# How the bow of a die on a compliant attach film responds to change

A silicon die is joined to a board by a low-modulus die-attach film and cooled. The board contracts more than the die, and the assembly bows. What happens to the bow if one of these changes is made and all else is kept?

1. The film is made twice as thick.
2. The die and the board under it are made twice as long.
3. The film is replaced by one with 20 times the shear modulus.
4. The die is made twice as thick.
5. The assembly is warmed instead of cooled, by the same amount.

## The reference assembly

Both layers are strips of length $2L$, with $x=0$ at the centre. The die is layer 1, on top; the board is layer 2. Loads and stiffnesses are taken per unit width.

| Quantity | Value | Status |
|---|---|---|
| Half length $L$ | 5 mm | given |
| Die thickness $h_1$ | 0.3 mm | given |
| Board thickness $h_2$ | 1.0 mm | given |
| Film thickness $t$ | 30 µm | given |
| Cooling $\theta$ from the stress-free temperature | 60 K | given |
| Die expansion $\alpha_1$ | 2.6 ppm/K | compiled value at 293 K, Kaye and Laby Online |
| Board expansion $\alpha_2$ | 16 ppm/K | assumed |
| Board modulus $E_2$ | 22 GPa | assumed |
| Film shear modulus $G$ | 3 MPa | assumed |

The board is a model of an FR-4 laminate, and the film is a model elastic layer. The numerical bows below therefore belong to this model.

The die's length runs along a [100] direction, and both strips are free to contract across their width. The die's modulus is then

$$E_1=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}.$$

The compiled elastic constants $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) give $E_1=$ 130 GPa.

The premises are:

- All materials are linear elastic, with properties independent of temperature.
- Slopes are small, and no external load acts.
- The two layers share one curvature $\kappa(x)$, counted positive when the centre stands higher than the ends.
- The film carries shear but no axial force, and its thickness is left out of the lever arm between the layers.

## From film shear to bow

Let $P(x)$ be the compressive force in the die. The total axial force on any cut is zero, so the board carries an equal tension. The distance between the layers' midplanes is $d=(h_1+h_2)/2$, and their summed bending stiffness is

$$D=D_1+D_2=\frac{E_1h_1^3+E_2h_2^3}{12}.$$

The total moment on the cut is also zero, which gives

$$\kappa=\frac{d}{D}\,P .$$

Now compare the strains of the two faces that touch the film. Let $s$ be the displacement of the die's lower face minus that of the board's upper face, and let $\Delta\varepsilon=(\alpha_2-\alpha_1)\theta$ be the mismatch strain. Compression shortens the die and tension lengthens the board. Positive curvature shortens the die's lower face by a strain $h_1\kappa/2$ and lengthens the board's upper face by $h_2\kappa/2$. Hence

$$s'=\Delta\varepsilon-SP,\qquad S=\frac1{E_1h_1}+\frac1{E_2h_2}+\frac{(h_1+h_2)^2}{4(D_1+D_2)} .$$

The film resists the slip with a shear stress $s/K$, where $K=t/G$ is its shear compliance. Axial equilibrium of the die reads $P'=-s/K$. Differentiating once more and inserting $s'$ gives

$$P''-k^2P=-\frac{\Delta\varepsilon}{K},\qquad k^2=\frac SK .$$

By symmetry $P'(0)=0$, and at the free end $P(L)=0$. The solution is

$$P=\frac{\Delta\varepsilon}{S}\left[1-\frac{\cosh kx}{\cosh kL}\right].$$

With $\kappa=Pd/D$, the curvature is the same bracket times

$$\kappa_\infty=\frac{d\,\Delta\varepsilon}{D\,S}.$$

This is the curvature of the perfectly bonded pair: for $K\to0$ the bracket tends to 1 at every point inside the ends.

The bow $B$ is the height of the centre above the ends. Integrating the curvature twice from a level centre gives $B=\int_0^L(L-x)\,\kappa\,dx$, and so

$$\boxed{B=\kappa_\infty\left[\frac{L^2}{2}-\frac{1-1/\cosh kL}{k^2}\right]}$$

## One number that governs the response

Write $\lambda=kL$ and split off the perfectly bonded bow:

$$B=\frac{\kappa_\infty L^2}{2}\,g(\lambda),\qquad g(\lambda)=1-\frac{2}{\lambda^2}\left(1-\frac1{\cosh\lambda}\right),\qquad \lambda^2=\frac{S\,G\,L^2}{t}.$$

The factor $g$ is the fraction of the perfectly bonded bow that the film lets through. Two rules about it are enough to predict signs and bounds.

**Rule 1: $g$ rises with $\lambda$ and stays below 1.** With $\xi=x/L$,

$$g=2\int_0^1(1-\xi)\,p\,d\xi,\qquad p=1-\frac{\cosh\lambda\xi}{\cosh\lambda}.$$

The logarithm of the ratio in $p$ has the derivative $\xi\tanh\lambda\xi-\tanh\lambda$ with respect to $\lambda$. This is negative for $0\le\xi<1$, so $p$ rises, and $g$ with it. Since $p<1$, also $g<1$.

**Rule 2: $g/\lambda^2$ falls as $\lambda$ rises.** The function $q=p/\lambda^2$ obeys $q''=\lambda^2q-1$, with $q'(0)=0$ and $q(1)=0$. Take two values $\lambda_a<\lambda_b$ and let $v=q_a-q_b$. Then

$$v''=\lambda_a^2v-(\lambda_b^2-\lambda_a^2)\,q_b .$$

At a negative minimum of $v$ the left side could not be negative, yet the right side would be, because $q_b>0$ inside the strip. So $v$ is nowhere negative. It cannot vanish throughout either, since $q_b$ does not. The integral of $(1-\xi)q$ is therefore larger for $\lambda_a$.

Together the rules say that if $\lambda^2$ is multiplied by $m>1$, then $g$ is multiplied by a factor between 1 and $m$.

The soft-film limit shows where the upper bound comes from. The expansion $1/\cosh\lambda=1-\lambda^2/2+5\lambda^4/24-\dots$ gives $g\to5\lambda^2/12$ for $\lambda\to0$, and hence

$$B\to\frac{5}{24}\,\frac{d\,\Delta\varepsilon}{D}\,\frac{G\,L^4}{t}.$$

In this limit $S$ has cancelled, and the stiffness of the layers enters the bow only through $D$.

## Prediction by reasoning

**Film twice as thick.** The film shears more easily and passes on less force, so the bow falls. Here $\lambda^2$ is halved while $\kappa_\infty$ and $L$ stay. The new bow lies between $1/2$ and 1 times the old one.

**Strip twice as long.** The bow rises for two reasons. At fixed curvature, a doubled length gives four times the bow. In addition, force builds up over a longer film, and $\lambda^2$ grows fourfold. The total factor lies between 4 and 16.

**Stiffer film.** The bow rises, because $\lambda^2$ is multiplied by 20. The factor is less than 20, and the bow also stays below its perfectly bonded value $\kappa_\infty L^2/2$. The second bound limits the factor to $1/g$, with $g$ taken for the reference assembly.

**Die twice as thick.** Here effects compete. The lever arm $d$ grows, which favours bow. The die's own bending stiffness $D_1$ grows eightfold, which opposes it. The compliance $S$ changes too, and with it the force. Let primes mark the new values, and let

$$r=\frac{d'/D'}{d/D}.$$

For this assembly $S'<S$. Since $B$ is proportional to $(d/D)\,g/S$, the two rules place the bow ratio between $r$ and $rS/S'$. The arm grows by a factor 1.23, the summed stiffness by 1.96, and $S'/S=$ 0.784. The bounds are then 0.627 and 0.799. Both are below 1, so the bow falls.

**Warming instead of cooling.** The mismatch strain $\Delta\varepsilon$ changes sign and nothing else does. The bow keeps its size and reverses: the centre now lies lower than the ends.

## Prediction by calculation

For the reference assembly:

- The layer compliance is $S=$ 2.70 × 10⁻⁷ m/N, and the film compliance is $K=$ 1.00 × 10⁻¹¹ m³/N.
- The governing number is $\lambda=$ 0.821, which gives $g=$ 0.221.
- The perfectly bonded curvature is $\kappa_\infty=$ 0.911 m⁻¹, which would give a bow of 11.4 µm.
- The bow with the compliant film is $B=$ 2.51 µm.

Each change is then put into the boxed formula.

| Change | New $\lambda$ | New $g$ | New bow (µm) | Ratio to reference | Bounds from reasoning |
|---|---|---|---|---|---|
| Film thickness doubled | 0.581 | 0.124 | 1.41 | 0.560 | 1/2 to 1 |
| Length doubled | 1.64 | 0.535 | 24.4 | 9.71 | 4 to 16 |
| Film modulus times 20 | 3.67 | 0.859 | 9.79 | 3.90 | 1 to 4.53 |
| Die thickness doubled | 0.727 | 0.181 | 1.65 | 0.657 | 0.627 to 0.799 |
| Warmed by 60 K | 0.821 | 0.221 | −2.51 | −1 | −1 |

Every calculated ratio agrees with the reasoning. Of the five changes, doubling the length raises the bow most. Its factor exceeds 8, more than twice the factor 4 that a fixed curvature would give, because the longer film also transmits a larger force.

The stiffer film brings the bow to a fraction 0.859 of the perfectly bonded value. Any further increase of its modulus can therefore raise the bow by at most a factor 1.16. In the other direction no such floor exists: as $G/t\to0$, the bow tends to zero in proportion to $G/t$.

The bow $B$ is plotted against the film's shear modulus $G$ on logarithmic axes, with the film thickness held at 30 µm, the half length at 5 mm and all other values as in the reference assembly. For a soft film it follows the straight line of the soft-film limit; for a stiff one it bends away and levels off towards the perfectly bonded bow of 11.4 µm. The vertical lines mark the reference film and the film with 20 times its modulus.

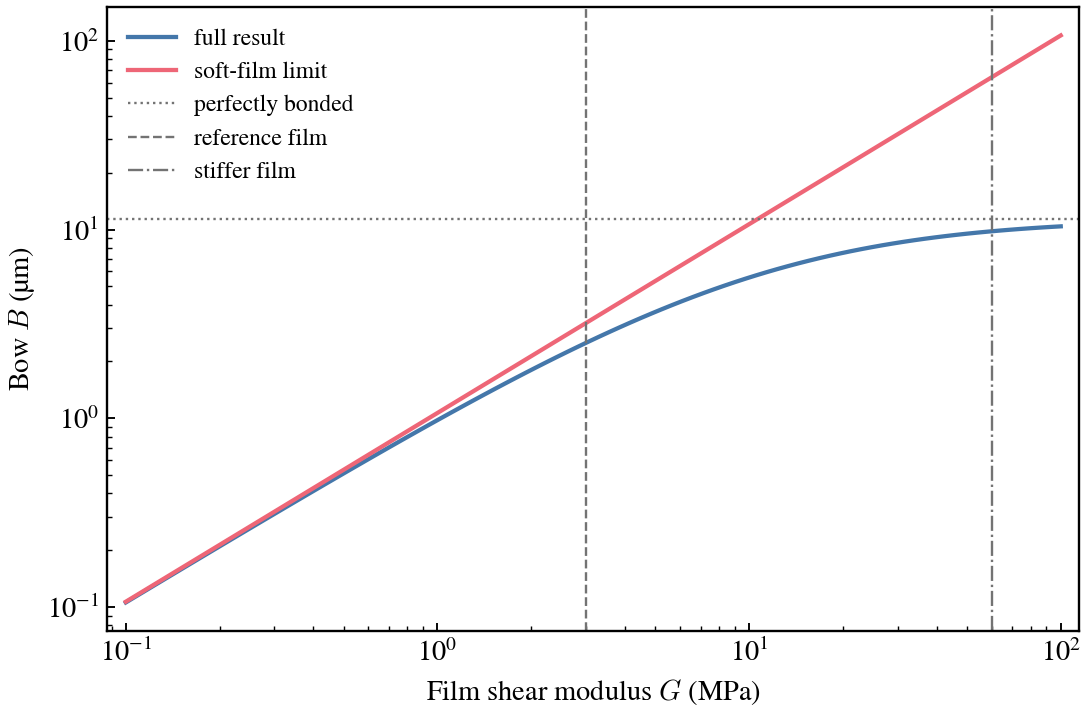

